BIPOLAR SPACE-CHARGE FLOW AND THE LANGMUIR CURRENT RATIO

Result

A hot planar cathode at x = 0 emits electrons toward a plasma whose edge lies at x = d. The plasma edge releases positive ions toward the cathode. Let φ be the potential, with φ(0) = 0 and φ(d) = V > 0, and let e > 0 be the elementary charge. The ions are singly charged with mass M, and the electrons have mass m. Jₑ and Jᵢ denote the magnitudes of the two current densities. Both conventional currents point toward the cathode, so the total is Jₑ + Jᵢ.

If both species start at rest, cross the gap without collisions, and the field vanishes at both edges, then

Jₑ/Jᵢ = √(M/m),   (1)

Jₑ = β (4/9) ε₀ √(2e/m) V^(3/2)/d²,   (2)

Jᵢ = β (4/9) ε₀ √(2e/M) V^(3/2)/d²,   (3)

β = (√2/4) [4√2 E(q) − (1 + 2√2) K(q)]² = 1.865,  q = sin²(π/8).   (4)

Here K(q) = ∫ dα/√(1 − q sin²α) and E(q) = ∫ √(1 − q sin²α) dα, both taken from 0 to π/2. At β = 1, (2) and (3) are the Child–Langmuir currents of each species flowing alone across the same V and d. Each current is therefore raised by the same factor β.

Worked case: tungsten cathode and argon plasma

Take the argon ion mass as the atomic mass, 39.948 amu, less one electron mass. Equation (1) gives Jₑ/Jᵢ = 269.9. Let the plasma deliver Jᵢ = 0.5 mA/cm² across V = 30 V. Then Jₑ = 0.135 A/cm², and (3) gives d = 0.728 mm. At the same V and Jᵢ, an ion-only layer has β replaced by 1, so the bipolar layer is wider by the factor √β = 1.37.

The cathode must be able to supply Jₑ. Model its supply by Richardson's law, A T² exp(−W/kT), with the free-electron constant A = 4πmek²/h³, no reflection at the surface and a temperature-independent work function W. Here k is Boltzmann's constant and h is Planck's constant. With W = 4.55 eV (polycrystalline tungsten, temperature not stated; compiled value, Richard Tran 2019), the supply equals Jₑ at T = 2365 K. Both T² and the exponential rise with T, so this is the lowest temperature at which the model cathode can sustain the stated flow.

Equations common to both proofs

Energy conservation gives the speeds

vₑ = √(2eφ/m),  vᵢ = √(2e(V − φ)/M).

The charge density is Jᵢ/vᵢ − Jₑ/vₑ. With F = dφ/dx, which is minus the electric field, Poisson's equation reads

dF/dx = (1/ε₀)(Jₑ/vₑ − Jᵢ/vᵢ).   (5)

The boundary conditions are F(0) = F(d) = 0, and 0 < φ < V inside the gap.

First derivation: integrating Poisson's equation over potential

Multiply (5) by F = dφ/dx and integrate from the cathode, where F = 0 and φ = 0:

(ε₀/√8) F² = Jₑ √(mφ/e) − Jᵢ √(M/e) [√V − √(V − φ)].   (6)

At the plasma edge φ = V and F = 0. Equation (6) then requires

Jₑ √m = Jᵢ √M,

which is (1).

Put u = φ/V and use this ratio to eliminate Jᵢ:

F² = √8 (Jₑ/ε₀) √(mV/e) g(u),  g(u) = √u + √(1 − u) − 1.   (7)

For 0 < u < 1,

(√u + √(1 − u))² = 1 + 2√(u(1 − u)) > 1,

so g > 0. Thus F has no zero inside the gap. Since φ rises from 0 to V, F is positive there, and φ can serve as the coordinate. Integrating dx = V du/F gives

d = V I / √[√8 (Jₑ/ε₀) √(mV/e)],  I = ∫₀¹ du/√g(u).   (8)

The integrand behaves as u^(−1/4) near u = 0 and as (1 − u)^(−1/4) near u = 1, so the integral converges. Because g(u) = g(1 − u), it is twice the integral from 0 to 1/2. Numerical quadrature gives I = 1.8210.

Squaring (8) and solving for the current gives

Jₑ = (ε₀/4) √(2e/m) I² V^(3/2)/d².   (9)

For electrons alone, with zero field required at the cathode, the ion term in (6) is absent and g is replaced by √u. The integral becomes ∫₀¹ u^(−1/4) du = 4/3, and (9) becomes the Child–Langmuir law with coefficient 4/9. Dividing the bipolar current by this value gives

β = 9I²/16 = 1.865.

This proves (2). Multiplying (2) by √(m/M), as (1) requires, gives (3). The second derivation supplies the closed form (4).

The bipolar curve falls to zero at both edges and peaks at u = 1/2, whereas each single-species curve vanishes only where its own particles start. Plotted is the scaled potential gradient Fd/V against u = φ/V, with all three flows taken at the same V and d. Near the cathode the bipolar curve lies above the one for electrons alone, in keeping with its larger Jₑ.

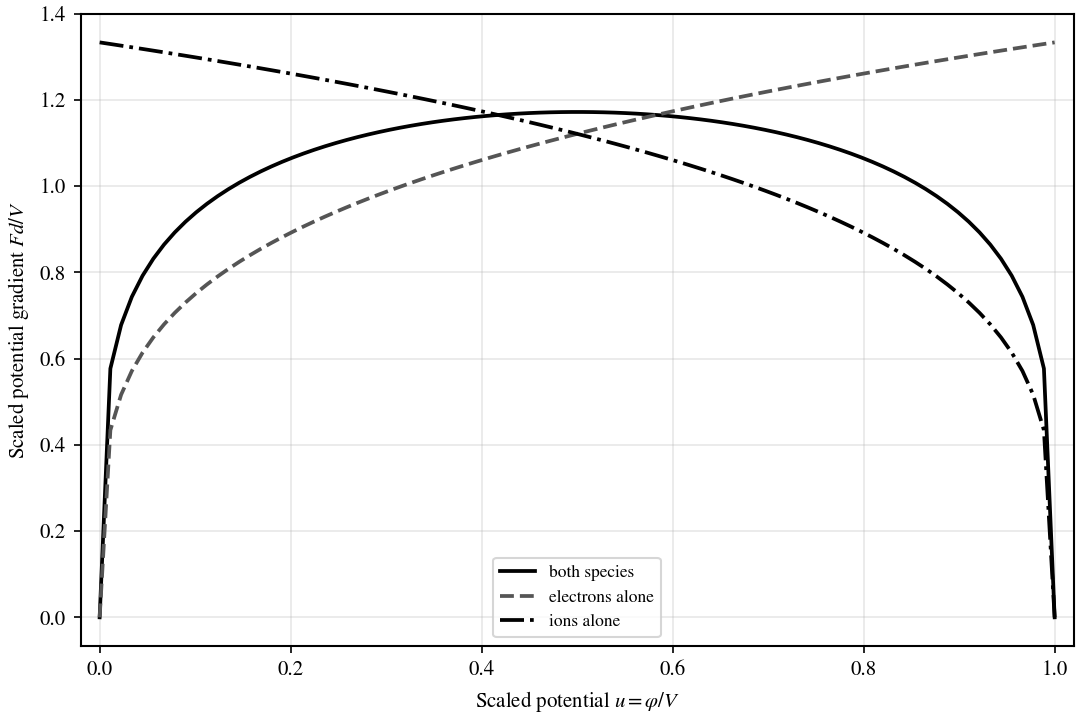

Second derivation: the gap as one swing of a pendulum

Describe the potential by an angle θ:

φ = V sin²θ,  0 ≤ θ ≤ π/2.

With wₑ = √(2e/m) √V and wᵢ = √(2e/M) √V, the two speeds are

vₑ = wₑ sinθ,  vᵢ = wᵢ cosθ.

Introduce a new coordinate s by dx = sinθ cosθ ds. Since dφ = 2 sinθ cosθ V dθ, it follows that

dθ/ds = (F/V)/2.

Multiplying (5) by sinθ cosθ gives dF/ds, and hence

d²θ/ds² = [1/(2ε₀V)] [(Jₑ/wₑ) cosθ − (Jᵢ/wᵢ) sinθ].   (10)

The bracket containing the currents equals −C sin(θ − θ₀), where C > 0 and

tanθ₀ = (Jₑ/wₑ)/(Jᵢ/wᵢ),  0 < θ₀ < π/2.

Equation (10) is therefore the equation of a pendulum whose equilibrium is at θ₀, with s in the role of time.

Zero field at the cathode means that the pendulum is released at rest from θ = 0. This is not an equilibrium, so it leaves that point in a finite interval of s. By mirror symmetry about θ₀, it next comes to rest at θ = 2θ₀. Zero field at the plasma edge requires rest at θ = π/2, so θ₀ = π/4 and tanθ₀ = 1. Hence

Jₑ/Jᵢ = wₑ/wᵢ = √(M/m),

which is (1), obtained here from symmetry.

Let ψ = θ − π/4. Equation (10) becomes

d²ψ/ds² = −ω² sinψ,  ω² = Jₑ/(√2 ε₀ V wₑ).   (11)

The swing runs from ψ = −π/4 to π/4. Since sinθ cosθ = (cos 2ψ)/2 = cos²ψ − 1/2, the gap width is

d = ∫ (cos²ψ − 1/2) ds.   (12)

Three integrals over the swing are needed. The pendulum's energy equation is

(dψ/ds)² = 2ω²(cosψ − 1/√2).

Set sin(ψ/2) = √q sinα, with q = sin²(π/8). Then α runs from −π/2 to π/2, and

dα/ds = ω √(1 − q sin²α).

The first integral is the duration of the swing:

∫ ds = (2/ω) K(q).

For the second, cosψ = 1 − 2q sin²α = 2(1 − q sin²α) − 1, so

∫ cosψ ds = 2[2E(q) − K(q)]/ω.

For the third, differentiate sinψ dψ/ds and use (11) with the energy equation:

d(sinψ dψ/ds)/ds = ω²(3cos²ψ − √2 cosψ − 1).

The left side integrates to zero because dψ/ds vanishes at both ends. Therefore

∫ cos²ψ ds = (1/3)[∫ ds + √2 ∫ cosψ ds].

Inserting these integrals into (12) gives

ωd = Λ/3,  Λ = 4√2 E(q) − (1 + 2√2) K(q) = 2.2969.   (13)

From (11) and (13),

Jₑ = √2 ε₀ V wₑ ω² = (√2/9) Λ² ε₀ √(2e/m) V^(3/2)/d².

Division by the Child–Langmuir value gives β = √2 Λ²/4 = 1.865, which is (4). Equation (3) follows from (1).

What each route assumes

Both routes assume a steady, planar, non-relativistic flow with no collisions or ionisation in the gap. Electrons start at rest at φ = 0, and singly charged ions start at rest at φ = V. No other charge is present, so plasma electrons do not enter the gap. Both routes also assume zero field at the two edges and 0 < φ < V between them.

The first route uses the potential as the integration variable. Its density terms diverge where a species starts from rest, so the edge values in (6) are limits of convergent integrals. The monotonic potential is not an additional assumption, because it follows from g > 0.

The second route uses energy conservation for both species together, since one angle must represent both speeds. Its change of coordinate requires sinθ cosθ > 0 inside the gap, which is the shared condition 0 < φ < V. That condition also excludes a return swing to θ = 0 within the gap. The route obtains the current ratio from the symmetry of the pendulum and the factor β from its energy equation.